# Mobility and threshold of a tapered vertical channel

A vertical, memory-type polysilicon channel narrows from top to bottom and is surrounded by a single gate. We infer its electron mobility $\mu$ and threshold voltage $V_T$, with standard errors, from the readings below. The readings were made for this exercise, and the results are parameters of the model stated here.

## Data

| Quantity | Reading | Standard error |
|---|---|---|
| Top radius $R_1$ (nm) | 50 | 2 |
| Bottom radius $R_2$ (nm) | 40 | 2 |
| Length $L$ along the wall (nm) | 1000 | 20 |
| Gate capacitance per area $C$ (nF/cm²) | 350 | 10 |

With the source at the top and grounded, a drain voltage $V_D$ of 0.1 V gives these currents:

| Gate voltage $V_G$ (V) | Drain current $I_D$ (nA) |
|---|---|
| 2.0 | 458 |
| 3.0 | 839 |
| 4.0 | 1250 |
| 5.0 | 1631 |
| 6.0 | 2034 |

One further reading is kept out of the fit. With source and drain exchanged, a gate voltage of 4.0 V and a drain voltage $V_*$ of 1.0 V give 10623 nA.

Each current has a standard error $\sigma$ of 8 nA. We take all errors as independent with zero mean, treat the voltages as error-free, and propagate errors to first order.

## Model

Let $z$ run along the wall from the top, so that $R(z)=R_1+(R_2-R_1)z/L$, and let $V(z)$ be the channel potential. The premises are:

- In the gradual-channel model, the electrons form a sheet on the wall with charge per area $-C(V_G-V_T-V)$.
- They move by drift, and $\mu$, $V_T$ and $C$ are independent of position and bias.
- The state is steady, without gate leakage or series resistance.
- $V<V_G-V_T$ along the whole channel.

The current $I$, counted positive toward the top, is then the same through every cross-section:

$$I=2\pi R(z)\,\mu C\,(V_G-V_T-V)\frac{dV}{dz}.$$

Separate the variables and integrate between the end potentials $V_1=V(0)$ and $V_2=V(L)$:

$$I\int_0^L\frac{dz}{R(z)}=2\pi\mu C\,[G(V_2)-G(V_1)],\qquad G(V)=(V_G-V_T)V-\frac{V^2}{2}.$$

The integral on the left equals $L/R_{\rm eff}$, where

$$R_{\rm eff}=\frac{R_2-R_1}{\ln(R_2/R_1)}.$$

The tapered wire therefore carries the current of a cylinder of the same length and radius $R_{\rm eff}$, here 44.8 nm. Exchanging $V_1$ and $V_2$ reverses $I$ and keeps its magnitude. Whichever end is the grounded source,

$$I_D=K\left[(V_G-V_T)V_D-\frac{V_D^2}{2}\right],\qquad K=\frac{2\pi\mu C R_{\rm eff}}{L}.$$

Currents thus determine two parameters, $K$ and $V_T$. They reveal neither the taper nor which end is wider, and extracting $\mu$ from $K$ requires the separate readings of geometry and capacitance.

## Inversion

At fixed $V_D$, the current is linear in $V_G$ with slope $b=KV_D$. For the $N=5$ points, let bars denote means, and define $x_i=V_{G,i}-\bar V_G$ and $S=\sum_i x_i^2$. Since $\sum_i x_i=0$, least squares gives the line $\bar I+bx$ with

$$\bar I=\frac1N\sum_i I_i,\qquad b=\frac1S\sum_i x_iI_i.$$

Here $\bar I$ is 1242.4 nA and $b$ is 394.4 nA/V. The sum of squared residuals divided by $\sigma^2$ is 3.1, for three degrees of freedom. Comparing the line with the model gives

$$V_T=\bar V_G-\frac{\bar I}{b}-\frac{V_D}{2},\qquad \mu=\frac{bL}{2\pi C R_{\rm eff}V_D}.$$

## How the errors carry through

Both $\bar I$ and $b$ are linear in the readings, so

$$\operatorname{var}\bar I=\frac{\sigma^2}{N},\qquad \sigma_b^2=\frac{\sigma^2}{S},\qquad \operatorname{cov}(\bar I,b)=\frac{\sigma^2}{NS}\sum_i x_i=0.$$

**Threshold.** From $\delta V_T=-\delta\bar I/b+\bar I\,\delta b/b^2$,

$$\sigma_{V_T}=\frac{\sigma}{b}\sqrt{\frac1N+\frac{(\bar I/b)^2}{S}}.$$

The result is $V_T$ = 0.800 ± 0.022 V, independent of geometry and capacitance. With this value, every reading satisfies the premise $V<V_G-V_T$.

The drain current $I_D$ is plotted against the gate voltage at $V_D$ = 0.1 V, with the five readings and the least-squares line, whose slope of 394.4 nA/V fixes $K$. Extrapolated, the line crosses zero at $V_T+V_D/2$ = 0.850 V. This crossing lies well below the measured gate voltages, which is why the error of the slope enters $\sigma_{V_T}$ with the long lever arm $\bar I/b$ = 3.15 V.

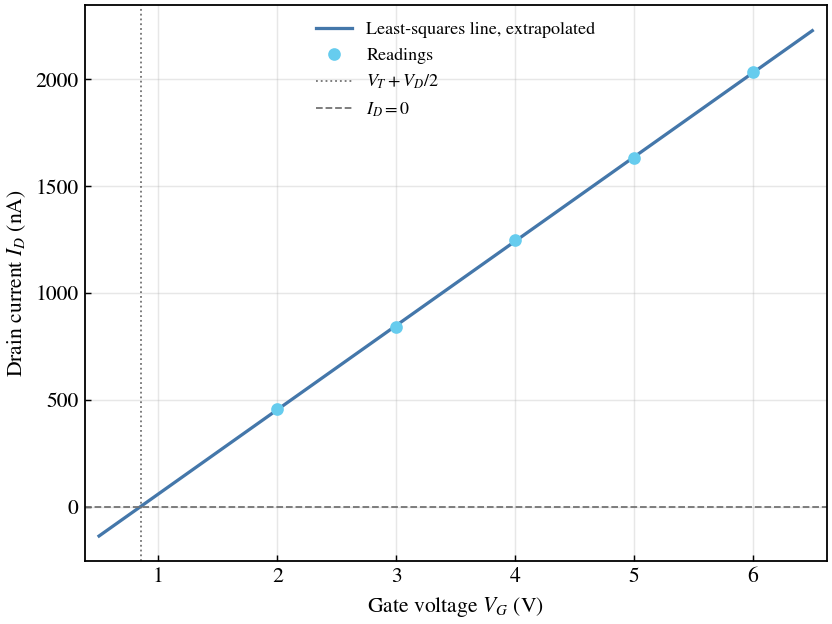

**Mobility.** Differentiating $\ln R_{\rm eff}$ gives the weights $w_j=\partial\ln R_{\rm eff}/\partial\ln R_j$:

$$w_1=\frac{R_{\rm eff}-R_1}{R_2-R_1},\qquad w_2=\frac{R_2-R_{\rm eff}}{R_2-R_1}.$$

They sum to one and equal 0.519 and 0.481. The formula for $\mu$ then yields

$$\frac{\delta\mu}{\mu}=\frac{\delta b}{b}+\frac{\delta L}{L}-\frac{\delta C}{C}-w_1\frac{\delta R_1}{R_1}-w_2\frac{\delta R_2}{R_2}.$$

The five terms are independent, so their standard errors add in quadrature:

| Source | Relative error in $\mu$ (%) |
|---|---|
| Slope | 0.64 |
| Length | 2.00 |
| Capacitance | 2.86 |
| Top radius | 2.07 |
| Bottom radius | 2.41 |
| Total | 4.76 |

The result is $\mu$ = 40.0 ± 1.9 cm²/(V s). The slope contributes least: error-free currents would still leave 4.72 %.

Using another radius $R_a$ in place of $R_{\rm eff}$ multiplies the inferred mobility by $R_{\rm eff}/R_a$. The top radius would lower it by 10.4 % and the bottom radius would raise it by 12.0 %, each more than twice the standard error. The arithmetic mean would lower it by 0.41 %, less than the standard error.

## Check with source and drain exchanged

The reserved reading was taken at $V_G=\bar V_G$. Substituting $K=b/V_D$ and the fitted threshold into the current formula predicts

$$I_*=\frac{V_*}{V_D}\left[\bar I-\frac{b\,(V_*-V_D)}{2}\right],\qquad \sigma_*=\sigma\frac{V_*}{V_D}\sqrt{\frac1N+\frac{(V_*-V_D)^2}{4S}}.$$

This gives 10649 ± 38 nA. The reading differs from the prediction by 26 nA, less than the combined standard error $\sqrt{\sigma_*^2+\sigma^2}$ of 38 nA. The same $\mu$ and $V_T$ therefore describe both directions of current within the errors.